## Worked problem: base-current reversal and snapback in the parasitic npn of an NMOS transistor

### Statement

In a silicon NMOS transistor the n-type source, p-type body and n-type drain form a parasitic npn transistor with the source as emitter, the body as base and the drain as collector. The gate is off and the channel current is taken as zero. The body contact reaches the active part of the body through a substrate resistance $R_B$, and the source has a series resistance $R_E$. The drain has no series resistance.

The temperature is 300 K. The device is a model system with these assumed parameters:

| Quantity | Symbol | Assumed value |
|---|---|---|
| current gain without avalanche | $\beta$ | 10 |
| saturation current | $I_S$ | 10⁻¹⁵ A |
| substrate resistance | $R_B$ | 500 Ω |
| source resistance | $R_E$ | 5 Ω |
| drain–body breakdown voltage, source open | $BV_{CBO}$ | 10 V |
| exponent in the multiplication law | $n$ | 4 |

Find

1. the drain–body voltage at which the body current reverses;
2. the drain–body voltage at which control by the body voltage is lost at a transfer current of 1 mA, and its dependence on $R_B$;
3. the largest body-contact voltage that has a steady state when the drain–body voltage is held at 7 V;
4. the drain characteristic when the body contact is tied to the source;
5. the limit of part 2 when the drain–source voltage is held instead of the drain–body voltage.

### Conventions and premises

The transfer current $I_T$ is the electron current that enters the drain depletion layer from the body, counted as a positive conventional current from drain to source. Let $V_j$ be the forward voltage of the body–source junction, and let

$$I_T=I_S\,e^{V_j/V_T},\qquad V_T=\frac{k_BT}{q}.$$

At the given temperature $V_T$ = 25.9 mV. The gain $\beta$ is constant, and thermal leakage of the drain junction is left out.

Impact ionisation multiplies the electron current by $M$. With $V_{DB}$ the voltage from the drain to the internal body point, the assumed multiplication law is

$$M=\frac{1}{1-(V_{DB}/BV_{CBO})^n},\qquad V_{DB}=BV_{CBO}\left(1-\frac1M\right)^{1/n}.$$

The body current $I_B$ and the drain current $I_C$ are positive into the device, and the source current $I_E$ is positive out of it. The voltage $V_B$ is applied from the body contact to the source contact.

### Derivation

The drain collects $I_C=MI_T$. Each additional electron comes with a hole, so a hole current $(M-1)I_T$ flows from the drain depletion layer into the body. Hole injection into the source requires $I_T/\beta$. The body contact supplies the difference:

$$I_B=I_T\left[\frac1\beta-(M-1)\right].$$

The source current is the sum of the other two,

$$I_E=I_C+I_B=I_T\left(1+\frac1\beta\right).$$

The voltages around the body–source loop add up to

$$V_B=V_T\ln\frac{I_T}{I_S}+R_BI_T\left[\frac1\beta-(M-1)\right]+R_EI_T\left(1+\frac1\beta\right).$$

Hold $V_{DB}$, and with it $M$, constant. Then

$$\frac{dV_B}{dI_T}=\frac{V_T}{I_T}+R_E\left(1+\frac1\beta\right)+R_B\left[\frac1\beta-(M-1)\right].$$

The slope vanishes at

$$\boxed{\,M-1=\frac1\beta+\frac{r}{R_B},\qquad r=\frac{V_T}{I_T}+R_E\left(1+\frac1\beta\right)\,}$$

**Why zero slope is the limit.** Let the body–source junction have a capacitance $C>0$. The charging current $C\,dV_j/dt$ enters through $R_B$ and leaves through $R_E$. If $F(V_j)$ denotes the right-hand side of the static loop equation, then

$$(R_B+R_E)\,C\,\frac{dV_j}{dt}=V_B-F(V_j).$$

A small deviation from a steady state decays if $dF/dV_j>0$ and grows if $dF/dV_j<0$. Since $I_T$ rises with $V_j$, the sign is that of $dV_B/dI_T$. At fixed $V_{DB}$, a positive slope therefore means a stable state under voltage drive and a negative slope an unstable one.

### Solution

**Part 1: reversal of the body current.** The current $I_B$ is zero at $M-1=1/\beta$. Inserting this into the multiplication law gives

$$V_0=\frac{BV_{CBO}}{(1+\beta)^{1/n}}.$$

The result is $V_0$ = 5.49 V. At higher $V_{DB}$ the avalanche supplies more holes than injection into the source consumes, and $I_B$ is negative.

An open body contact also has $I_B=0$. The corresponding drain–source voltage at a transfer current $I_T$ is

$$BV_{CEO}(I_T)=V_0+V_j+R_EI_E.$$

**Part 2: loss of control at a given current.** At $I_T$ = 1 mA the two contributions to $r$ are

- $V_T/I_T$ = 25.9 Ω;
- $R_E(1+1/\beta)$ = 5.50 Ω.

Their sum is $r$ = 31.4 Ω. Division by $R_B$ gives $r/R_B$ = 0.0627, so the critical multiplication is $M$ = 1.16. The multiplication law then yields

$V_{DB}$ = 6.12 V.

The body current at this point is −62.7 µA. It has already reversed, but the positive terms in $r$ keep the slope from becoming negative until this voltage is reached.

The same calculation for two other assumed substrate resistances gives:

| $R_B$ (Ω) | Critical $V_{DB}$ (V) |
|---|---|
| 50 | 8.05 |
| 500 | 6.12 |
| 5000 | 5.57 |

For $R_B\to0$ the critical $M$ diverges and $V_{DB}\to BV_{CBO}$. For $R_B\to\infty$ the critical $M-1$ tends to $1/\beta$ and $V_{DB}\to V_0$. The substrate resistance thus places the limit between the open-body and open-source values of the junction voltage. Since $V_T/I_T$ falls as $I_T$ rises, the limit also falls with current.

The critical drain–body voltage $V_{DB}$ is plotted against $R_B$ for transfer currents of 0.1 mA, 1 mA and 10 mA, with $T$ = 300 K, $\beta$ = 10, $R_E$ = 5 Ω, $BV_{CBO}$ = 10 V and $n$ = 4 held fixed. Each curve falls from near $BV_{CBO}$ at small $R_B$ towards $V_0$ at large $R_B$, and a higher current moves the descent to smaller $R_B$.

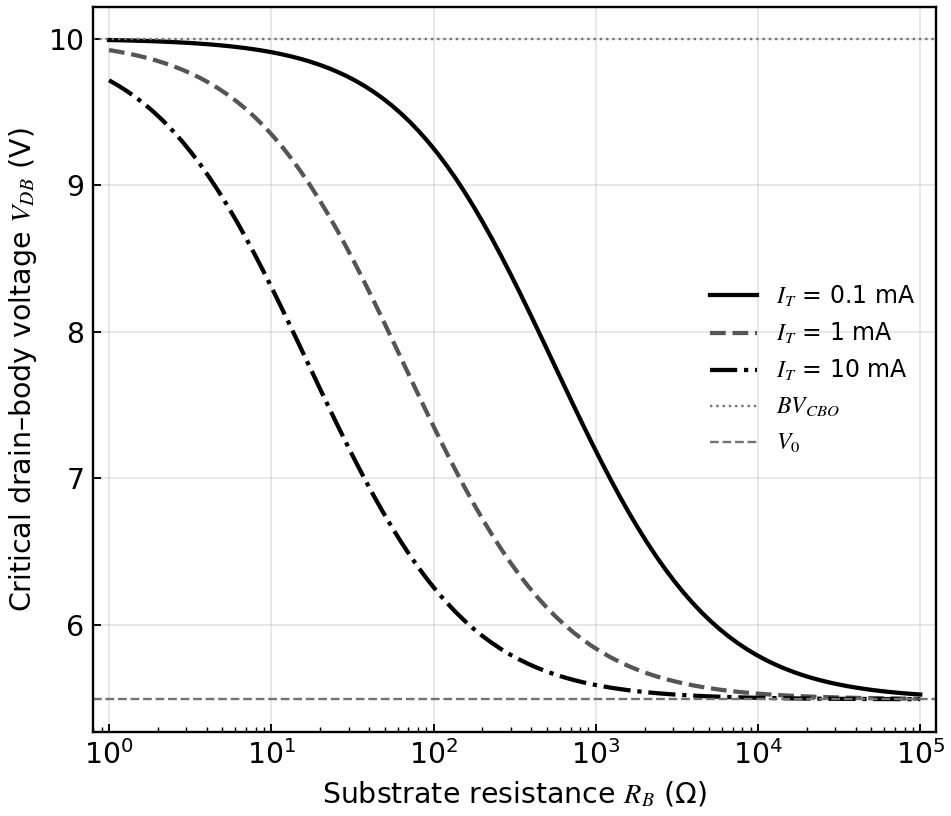

**Part 3: largest body voltage at fixed drain–body voltage.** At $V_{DB}$ = 7 V the multiplication law gives $M-1$ = 0.316. Define

$$K=M-1-\frac1\beta-\frac{R_E}{R_B}\left(1+\frac1\beta\right).$$

Here $K$ = 0.205, which is positive. The loop equation becomes

$$V_B=V_T\ln\frac{I_T}{I_S}-R_BKI_T.$$

Its second derivative, $-V_T/I_T^2$, is negative, so the curve has a single maximum. The maximum lies at

$$I_T^*=\frac{V_T}{R_BK},\qquad V_B^*=V_T\left(\ln\frac{I_T^*}{I_S}-1\right).$$

The numerical values are $I_T^*$ = 0.252 mA and $V_B^*$ = 0.653 V. For $V_B>V_B^*$ the model has no steady state at this $V_{DB}$. For $V_B<V_B^*$ it has two: the one at lower current is stable and the one at higher current is unstable.

**Part 4: body contact tied to the source.** Set $V_B=0$ and solve the loop equation for the multiplication:

$$M-1=\frac1\beta+\frac{1}{R_B}\left[\frac{V_T}{I_T}\ln\frac{I_T}{I_S}+R_E\left(1+\frac1\beta\right)\right].$$

The function $\ln(I_T/I_S)/I_T$ decreases for $I_T>e\,I_S$. In that range a larger transfer current needs less multiplication, and $V_{DB}$ falls. The drain–source voltage is

$$V_{DS}=V_{DB}+V_j+R_EI_E.$$

Three transfer currents give these points on the drain characteristic:

| $I_T$ (mA) | $I_C=MI_T$ (mA) | $V_{DB}$ (V) | $V_{DS}$ (V) |
|---|---|---|---|
| 0.1 | 1.42 | 9.82 | 10.5 |
| 1 | 2.54 | 8.82 | 9.54 |
| 10 | 12.7 | 6.77 | 7.60 |

From row to row the drain current rises while $V_{DS}$ falls. This is snapback: the avalanche holes not injected into the source leave through $R_B$, and their voltage drop keeps the body–source junction forward biased although the two contacts are at the same potential.

As $I_T\to\infty$ within the model, the logarithmic term vanishes and

$$M-1\to\frac1\beta+\frac{R_E}{R_B}\left(1+\frac1\beta\right).$$

The junction voltage $V_{DB}$ then approaches 5.62 V, which is above $V_0$ because $R_E>0$.

**Part 5: drain–source voltage held constant.** Now $V_{DB}=V_{DS}-V_j-R_EI_E$ changes with current, and

$$\frac{dV_{DB}}{dI_T}=-r.$$

The multiplication therefore decreases as $I_T$ rises. Differentiating the loop equation with this dependence included gives

$$\frac{dV_B}{dI_T}=r+R_B\left[\frac1\beta-(M-1)\right]+R_BI_Tr\,\frac{dM}{dV_{DB}}.$$

The turning point satisfies

$$M-1=\frac1\beta+\frac{r}{R_B}+I_Tr\,\frac{dM}{dV_{DB}},\qquad \frac{dM}{dV_{DB}}=\frac{nM^2}{BV_{CBO}}\left(\frac{V_{DB}}{BV_{CBO}}\right)^{n-1}.$$

The additional term is positive, so the required multiplication exceeds that of part 2. At $I_T$ = 1 mA the first root above $V_0$ is $V_{DB}$ = 6.15 V, compared with 6.12 V at constant $V_{DB}$.

To convert to the drain–source voltage, add $V_j$ = 0.714 V and $R_EI_E$ = 5.50 mV. The results at this transfer current are

- open-body breakdown: $BV_{CEO}$ = 6.21 V;
- turning point under voltage drive of the body: $V_{DS}$ = 6.87 V.

For this model device, voltage drive through $R_B$ extends the usable drain–source voltage by 0.657 V beyond $BV_{CEO}$ at the same transfer current, and the limit remains below $BV_{CBO}$.